# Shift of the d-band centre with coordination and strain at fixed filling

## Result

Let site $i$ of a transition-metal surface have $Z_i$ nearest neighbours at distance $r_i$, and let its local d band be a rectangle of width $W_i$ centred at $\varepsilon_i$. If a fraction $f$ of this band is filled up to the Fermi level $E_F$, then

$$\varepsilon_i-E_F=-\left(f-\tfrac12\right)W_i ,\qquad W_i\propto \sqrt{Z_i}\;r_i^{-5}.$$

Take a terrace atom t as reference and a step-edge atom s whose bonds are longer by the fraction $\eta$, so that $r_s=(1+\eta)r_t$. At equal filling the centre shifts by

$$\Delta=\varepsilon_s-\varepsilon_t=\left(f-\tfrac12\right)W_t\left[1-\sqrt{\frac{Z_s}{Z_t}}\,(1+\eta)^{-5}\right].$$

Lower coordination and tensile strain ($\eta>0$) both narrow the band. The narrowing moves the centre toward $E_F$: upward if $f>\tfrac12$, downward if $f<\tfrac12$. At $f=\tfrac12$ the centre stays at $E_F$.

## Premises

1. The d orbitals form an orthogonal tight-binding basis, five per atom, without spin polarisation. Hopping connects nearest neighbours.
2. The five d orbitals of site $i$ share one on-site energy $\varepsilon_i$, which may differ from site to site.
3. The hopping integrals $V_\sigma$, $V_\pi$ and $V_\delta$ depend on bond length alone, and each scales as $r^{-5}$.
4. The local density of d states, averaged over the five orbitals, is replaced by a rectangle with the same norm, mean and variance.
5. The filling $f$, with $0<f<1$, is the same at every site. All sites share one Fermi level, and states are filled up to it as at zero temperature.
6. All bonds of a strained site change by the same fraction $\eta$.

## The model surface

The setting is a step edge and a terrace on the basal surface of ruthenium. It is represented by a model metal with the basal surface of an ideal close-packed hexagonal lattice. The model has an assumed d filling $f=$ 0.7 and an assumed terrace bandwidth $W_t=$ 6 eV. The energies below are therefore those of the model, not of ruthenium.

The coordination numbers follow from the geometry:

- A terrace atom touches 6 atoms in its own layer and 3 in the layer below, so $Z_t=9$.
- An atom at the upper edge of a monatomic step along a close-packed row lacks 2 of the in-plane neighbours. The layer below continues under the step, so $Z_s=4+3=7$.

Unless a strain is stated, edge and terrace have equal bond lengths, $\eta=0$.

## Wrong attempt: width proportional to coordination

**This attempt is wrong, and so is its answer.** Its quantities carry the mark $\times$.

A d level broadens because its atom is coupled to neighbours. Each neighbour is coupled by hopping of the same strength, so each is taken to add the same amount $c$ to the bandwidth:

$$W_i^{\times}=c\,Z_i .$$

The terrace fixes the constant, $c=W_t/9$. The edge atom then has the width

$$W_s^{\times}=\tfrac79\,W_t ,$$

which is 4.67 eV. Inserting this width into the relation between centre and filling gives

$$\Delta^{\times}=\left(f-\tfrac12\right)\left(W_t-W_s^{\times}\right)=\left(f-\tfrac12\right)W_t\left(1-\tfrac79\right).$$

The wrong answer is an upward shift of 0.267 eV.

## The symptom

The direction of the shift is right, so the sign does not reveal the error. Counting the neighbours back from the width does.

A rectangle of width $W$ has variance $W^2/12$. In the tight-binding model, the variance of the local band is a sum of squared hoppings, with one equal term $\beta^2$ for each neighbour; this is proved below. The terrace therefore fixes $\beta$ through

$$\frac{W_t^2}{12}=9\beta^2 .$$

With the width of the wrong attempt, the number of neighbours of the edge atom comes back as

$$\frac{(W_s^{\times})^2}{12\,\beta^2}=9\left(\frac79\right)^2=\frac{49}{9},$$

or 5.44. The atom was set up with 7 neighbours. The width and the hopping that produces it contradict each other.

## The faulty line

The faulty line is

$$W_i^{\times}=c\,Z_i .$$

It adds the contributions of the neighbours to the width itself. The additive quantity is the variance, which is quadratic in the width. Equal contributions to $W^2$ give $W^2\propto Z$, and hence $W\propto\sqrt Z$.

The later steps of the attempt are sound. The relation between centre and filling holds for any width, and the subtraction is correct. Replacing the one line repairs the answer.

## Mended derivation

### Step 1: variance of the local band

Write the Hamiltonian in $5\times5$ blocks $H_{ij}$ between sites. By premise 2, $H_{ii}=\varepsilon_i\mathbf 1$. The local density of states per orbital, $\rho_i(E)$, has norm 1 and mean

$$\int E\,\rho_i(E)\,dE=\tfrac15\,\mathrm{Tr}\,H_{ii}=\varepsilon_i .$$

Its variance is one fifth of the trace of the diagonal block of the squared, shifted Hamiltonian:

$$\mu_i=\tfrac15\,\mathrm{Tr}\left[(H-\varepsilon_i)^2\right]_{ii}
=\tfrac15\sum_{j\ne i}\mathrm{Tr}\left(H_{ij}H_{ji}\right).$$

The term $j=i$ vanishes because $H_{ii}-\varepsilon_i\mathbf 1=0$. The on-site energies of the neighbours do not enter, since each path in the sum leaves site $i$ by one hop and returns by the next.

For orbitals quantised along the bond, $H_{ij}$ is diagonal with entries $V_\sigma,V_\pi,V_\pi,V_\delta,V_\delta$. Another bond direction rotates this matrix and leaves the trace of its square unchanged. Every neighbour at distance $r$ thus contributes the same amount,

$$\beta^2=\tfrac15\left(V_\sigma^2+2V_\pi^2+2V_\delta^2\right),\qquad \mu_i=Z_i\,\beta^2(r_i).$$

### Step 2: width of the rectangle

The rectangle has height $1/W_i$ between $\varepsilon_i-W_i/2$ and $\varepsilon_i+W_i/2$. Its variance is

$$\frac1{W_i}\int_{-W_i/2}^{W_i/2}u^2\,du=\frac{W_i^2}{12}.$$

Equating this to $\mu_i$ gives

$$W_i=\sqrt{12\,Z_i}\;\beta(r_i).$$

Since all three hopping integrals scale as $r^{-5}$, so does $\beta$. This proves $W_i\propto\sqrt{Z_i}\,r_i^{-5}$. For the model terrace, $\beta=$ 0.577 eV.

### Step 3: centre at fixed filling

The filled fraction of the rectangle is

$$f=\frac1{W_i}\int_{\varepsilon_i-W_i/2}^{E_F}dE=\frac{E_F-\varepsilon_i}{W_i}+\frac12 .$$

Solving for the centre gives

$$\varepsilon_i-E_F=-\left(f-\tfrac12\right)W_i .$$

Unless $f=\tfrac12$, a change of width at fixed $\varepsilon_i$ would change the filling. The on-site energy then has to move until the filling is restored, and this movement is the shift of the d-band centre.

### Step 4: difference between edge and terrace

The Fermi level is common to both sites and cancels:

$$\Delta=\left(f-\tfrac12\right)(W_t-W_s).$$

Inserting $W_s=W_t\sqrt{Z_s/Z_t}\,(1+\eta)^{-5}$ gives the stated result. For the unstrained edge,

$$W_s=\sqrt{\tfrac79}\;W_t,\qquad \Delta=\left(f-\tfrac12\right)W_t\left(1-\sqrt{\tfrac79}\right).$$

The edge band is 5.29 eV wide. Its centre lies 1.06 eV below $E_F$, against 1.20 eV for the terrace. The correct shift is 0.142 eV upward.

The neighbour count now closes: $W_s^2/(12\beta^2)=9\cdot\tfrac79=7$.

## Size of the error

For the unstrained step edge of the model surface:

| Quantity | Correct, $W\propto\sqrt Z$ | Wrong, $W\propto Z$ |
|---|---|---|
| Edge bandwidth (eV) | 5.29 | 4.67 |
| Edge centre relative to $E_F$ (eV) | −1.06 | −0.933 |
| Shift from terrace to edge (eV) | 0.142 | 0.267 |

The slip overstates the shift by 0.125 eV. With $q=\sqrt{Z_s/Z_t}$, the ratio of the two answers is

$$\frac{\Delta^{\times}}{\Delta}=\frac{1-q^2}{1-q}=1+q ,$$

which is 1.88 for 7 and 9 neighbours. The filling and the terrace width cancel, so this factor does not depend on their assumed values, provided $f\ne\tfrac12$.

The factor tends to 2 as $Z_s$ approaches $Z_t$, with $Z$ treated as continuous. The differential form shows the same. From $W\propto\sqrt Z\,r^{-5}$,

$$\frac{dW}{W}=\frac{dZ}{2Z}-5\,\frac{dr}{r},$$

$$d(\varepsilon-E_F)=\left(f-\tfrac12\right)W\left(5\,\frac{dr}{r}-\frac{dZ}{2Z}\right).$$

The slip doubles the coordination term and leaves the strain term as it is. It therefore also distorts the balance between the two.

## Consequences for strain

### Strain equivalent to a step edge

A terrace under tension has the same centre as the unstrained edge when $(1+\eta)^{-5}=q$, or

$$\eta=q^{-1/5}-1 .$$

This is a tensile strain of 2.54 %. The slip replaces $q$ by $q^2$ and demands 5.15 %.

### A contracted edge: the slip reverses the sign

Now let the bonds of the edge atom shorten while the terrace stays unstrained. Contraction widens the edge band and opposes the loss of neighbours. The correct shift vanishes at $(1+\eta)^5=q$, a contraction of 2.48 %. With the slip it vanishes at $(1+\eta)^5=q^2$, a contraction of 4.90 %.

Between these two values the answers have opposite signs when $f\ne\tfrac12$. An assumed contraction of 3 % lies in this interval. For the model filling, the correct shift is then −0.0324 eV, so the edge centre lies below the terrace centre. The slip gives 0.113 eV and puts it above.

How far must the edge bonds contract before the shift changes sign? The plot shows the correct shift $\Delta$ and the wrong shift $\Delta^{\times}$ against the contraction $-\eta$ of the edge bonds, with an unstrained terrace, $f=$ 0.7, $W_t=$ 6 eV, $Z_t=9$ and $Z_s=7$. Both shifts fall as the bonds shorten, but the correct one reaches zero first, and between the two marked zeros the slip gives the wrong sign.

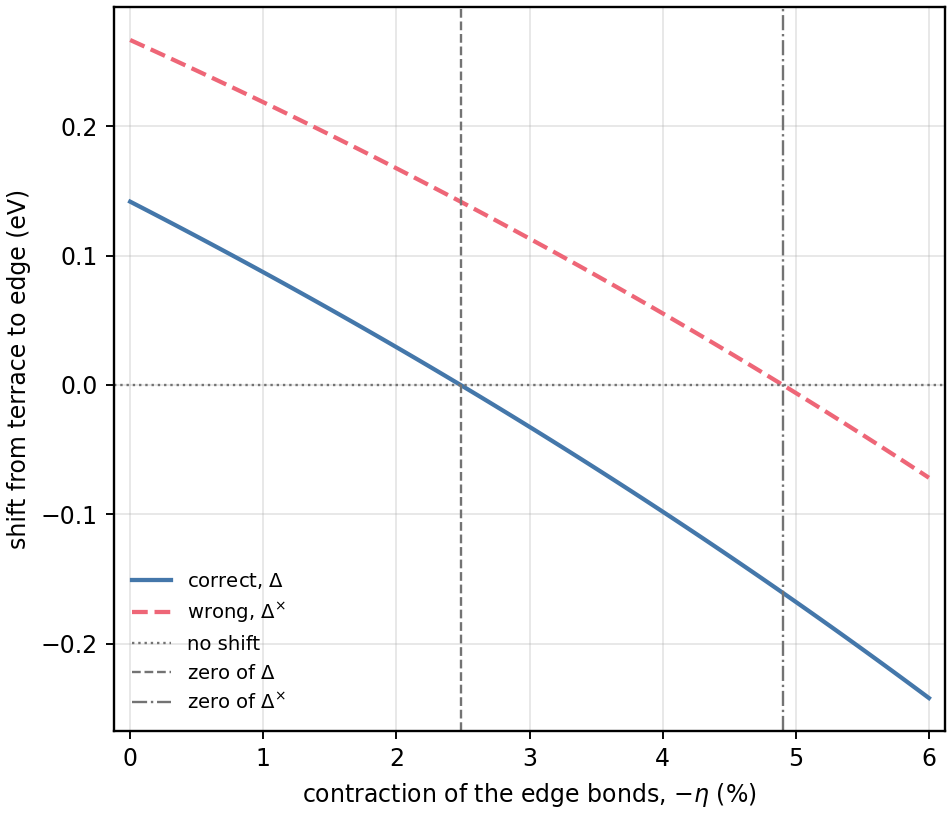

### Less than half filling

With an assumed filling of 0.4 and the same terrace width, the terrace centre lies 0.600 eV above $E_F$. The unstrained edge has the narrower band, and its centre lies 0.529 eV above $E_F$. The shift is −0.0708 eV: the centre moves down, again toward the Fermi level. The slip gives −0.133 eV, too large in magnitude by the same factor $1+q$.